# Jastrow correction to the kinetic energy: a 54-atom cell of bcc lithium

## Problem

A model of bcc lithium has one electron of mass $m$ per atom, a uniform neutralizing background, and an assumed lattice constant $a$ = 3.5 Å. The periodic cell is a cube of side $L=3a$ and volume $\Omega$. It holds $N$ = 54 unpolarized electrons at density $n=N/\Omega$. The trial function is

$$\Psi=De^{-U},\qquad U=\frac{1}{2\Omega}\sum_{\mathbf k\ne0}u_k\,\rho_{\mathbf k}\rho_{-\mathbf k},\qquad \rho_{\mathbf k}=\sum_j e^{i\mathbf k\cdot\mathbf r_j}.$$

Here $D$ is a real product of two closed-shell plane-wave determinants, $u_k$ is real, and $\mathbf k$ runs over the reciprocal lattice of the cell. In SI units,

$$E_k=\frac{\hbar^2k^2}{2m},\qquad v_k=\frac{e^2}{\varepsilon_0k^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m},$$

with $\hbar^2/m$ = 7.620 eV Å² and $e^2/\varepsilon_0$ = 181.0 eV Å. Adopt two premises.

1. **Random-phase approximation (RPA).** Under the weight $D^2$, the $\rho_{\mathbf k}$ are independent complex Gaussian variables of zero mean, one per pair $\pm\mathbf k$, with $\langle|\rho_{\mathbf k}|^2\rangle=NS_0$. The free-electron structure factor is $S_0=3k/(4k_F)-k^3/(16k_F^3)$ below $2k_F$ and 1 above, where $k_F=(3\pi^2n)^{1/3}$.
2. The cell and the infinite system share the functions $S_0(k)$ and $u_k$.

A correction $\Delta$ is the energy of $N$ electrons of the infinite system minus that of the cell. The shell error in the kinetic energy of $D$ is not counted in $\Delta T$.

Find (a) the leading kinetic correction $\Delta T$, (b) its sum with the potential correction $\Delta V$, and (c) the estimate of $\Delta T$ obtained from the cell's smallest wave vector in place of the limit $k\to0$.

## Result

To leading order in $1/L$ at fixed density,

$$\frac{\Delta T}{N}=\frac{\hbar^2}{4m\Omega}\lim_{k\to0}k^2u_k. \tag{1}$$

The energy-minimizing Jastrow factor has $u_k\to v_k/(\hbar\omega_p)$, or $4\pi/(\omega_pk^2)$ in Hartree atomic units. Then

$$\Delta T=\Delta V=\frac{\hbar\omega_p}{4},\qquad \Delta T+\Delta V=\frac{\hbar\omega_p}{2}. \tag{2}$$

The sum is the zero-point energy of the $k=0$ plasmon, which the cell omits. For the model, $\Delta T/N$ = 37.1 meV per atom.

## Solution

### Energy as a sum over modes

Let $\nabla$ act on all electron coordinates, and let averages be taken with $\Psi^2$. Integration by parts over the periodic cell gives

$$T=-\frac{\hbar^2}{2m}\left\langle\frac{\nabla^2D}{D}\right\rangle+\frac{\hbar^2}{2m}\left\langle|\nabla U|^2\right\rangle.$$

The first term is the sum of the occupied plane-wave energies and is independent of $u_k$. In the second,

$$|\nabla U|^2=-\frac{1}{\Omega^2}\sum_{\mathbf k,\mathbf k'\ne0}\mathbf k\cdot\mathbf k'\,u_ku_{k'}\,\rho_{\mathbf k+\mathbf k'}\rho_{-\mathbf k}\rho_{-\mathbf k'}.$$

Multiplying the Gaussian weight by $e^{-2U}$ gives each pair $\pm\mathbf k$ the weight $\exp[-|\rho_{\mathbf k}|^2(1/S_0+2nu_k)/N]$. Hence $S_k=\langle|\rho_{\mathbf k}|^2\rangle/N$ obeys

$$\frac1{S_k}=\frac1{S_0}+2nu_k. \tag{3}$$

Odd Gaussian moments vanish, leaving the terms $\mathbf k'=-\mathbf k$, in which $\rho_0=N$. The Jastrow kinetic energy is therefore $\sum_{\mathbf k\ne0}t_k$, with

$$t_k=n^2E_ku_k^2S_k.$$

The Ewald potential energy is $\tfrac n2\sum_{\mathbf k\ne0}v_k(S_k-1)$ plus the Madelung term. With a common convergence factor understood, the Madelung term converts the sum over the $-1$ into its infinite-system integral. The size error thus resides in $\sum_{\mathbf k\ne0}w_k$, with

$$w_k=\tfrac12nv_kS_k.$$

### Optimal Jastrow factor

Put $z=1/S_k>0$. Equation (3) and $nv_k=(\hbar\omega_p)^2/(2E_k)$ give

$$t_k+w_k=\frac{E_k}{4}\left[z-\frac2{S_0}+\frac{S_0^{-2}+(\hbar\omega_p/E_k)^2}{z}\right].$$

This is convex in $z$, and its minimum lies at

$$\frac1{S_k}=\sqrt{\frac1{S_0^2}+\left(\frac{\hbar\omega_p}{E_k}\right)^2},\qquad 2nu_k=\frac1{S_k}-\frac1{S_0}. \tag{4}$$

As $k\to0$, $1/S_0$ grows as $1/k$ and $\hbar\omega_p/E_k$ as $1/k^2$. Thus $S_k\to E_k/(\hbar\omega_p)$ and $u_k\to\hbar\omega_p/(2nE_k)=v_k/(\hbar\omega_p)$.

### The missing term

In the infinite system the sums become integrals. For $f=t$ or $w$, Poisson summation over the cell's lattice vectors $\mathbf R$ gives

$$\Omega\int\frac{d^3k}{(2\pi)^3}f_k-\sum_{\mathbf k\ne0}f_k=f_0-\Omega\sum_{\mathbf R\ne0}\tilde f(\mathbf R),$$

where $\tilde f(\mathbf R)=\int d^3k\,f_ke^{i\mathbf k\cdot\mathbf R}/(2\pi)^3$ and $f_0$ is the limit at $k=0$.

Equation (4) gives $t_k=t_0-\hbar^2k_Fk/(3m)+O(k^2)$, and $S_0''$ jumps at $2k_F$. Integrating the radial transform by parts shows that these singularities produce tails of order $R^{-4}$. The last sum, with its factor $\Omega$, is then $O(1/L)$, and the leading correction is $f_0$.

Since $2nu_kS_k\to1$,

$$\Delta T=t_0=\frac n2\lim_{k\to0}E_ku_k,$$

which is (1). Inserting the limits of $u_k$ and $S_k$ gives $t_0=\hbar\omega_p/4$ and $w_0=nv_kE_k/(2\hbar\omega_p)=\hbar\omega_p/4$, which proves (2).

### Numbers

The cell has $L$ = 10.5 Å, $\Omega$ = 1157.6 Å³ and $n$ = 0.04665 Å⁻³. Therefore

$$\hbar\omega_p=\sqrt{\frac{\hbar^2}{m}\,\frac{e^2}{\varepsilon_0}\,n}=8.020\ \text{eV},\qquad \lim_{k\to0}k^2u_k=\frac{e^2}{\varepsilon_0\hbar\omega_p}=22.56\ \text{Å}.$$

**(a)** Equation (1) gives

$$\frac{\Delta T}{N}=\frac{(7.620\ \text{eV Å}^2)(22.56\ \text{Å})}{4\,(1157.6\ \text{Å}^3)}=37.1\ \text{meV},$$

or $\Delta T$ = 2.005 eV per cell.

**(b)** By (2), $\Delta T+\Delta V$ = 4.010 eV per cell, or 74.3 meV per atom, to be added to the cell's energy.

**(c)** The smallest wave vector is $k_1=2\pi/L$ = 0.598 Å⁻¹. With $k_F$ = 1.11 Å⁻¹, $S_0(k_1)$ = 0.393 and $E_{k_1}$ = 1.36 eV, equation (4) gives $k_1^2u_{k_1}$ = 14.8 Å. Using this value in (1) yields 24.4 meV per atom. In this model cell, replacing the limit by its value at $k_1$ underestimates the leading correction by 34%.

The product $k^2u_k$, plotted from (4) at the model's density $n$ = 0.04665 Å⁻³, falls linearly from its limit of 22.56 Å, with no plateau at small $k$. At $k_1$ it is already down to 14.8 Å, and the cell's larger wave vectors lie still farther from the limit that (1) requires.

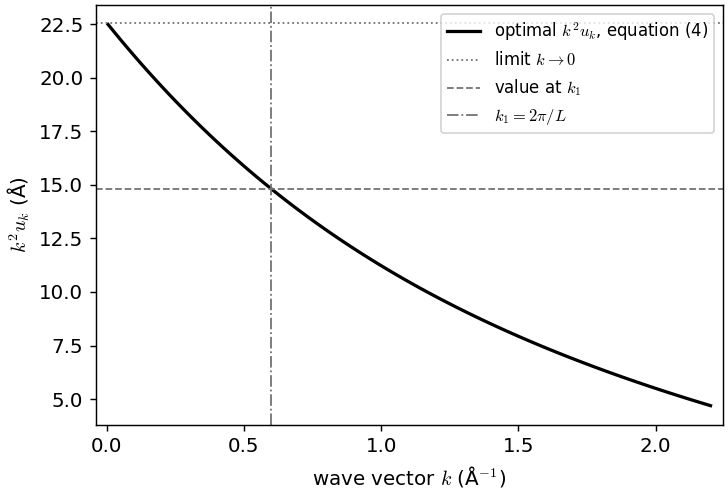

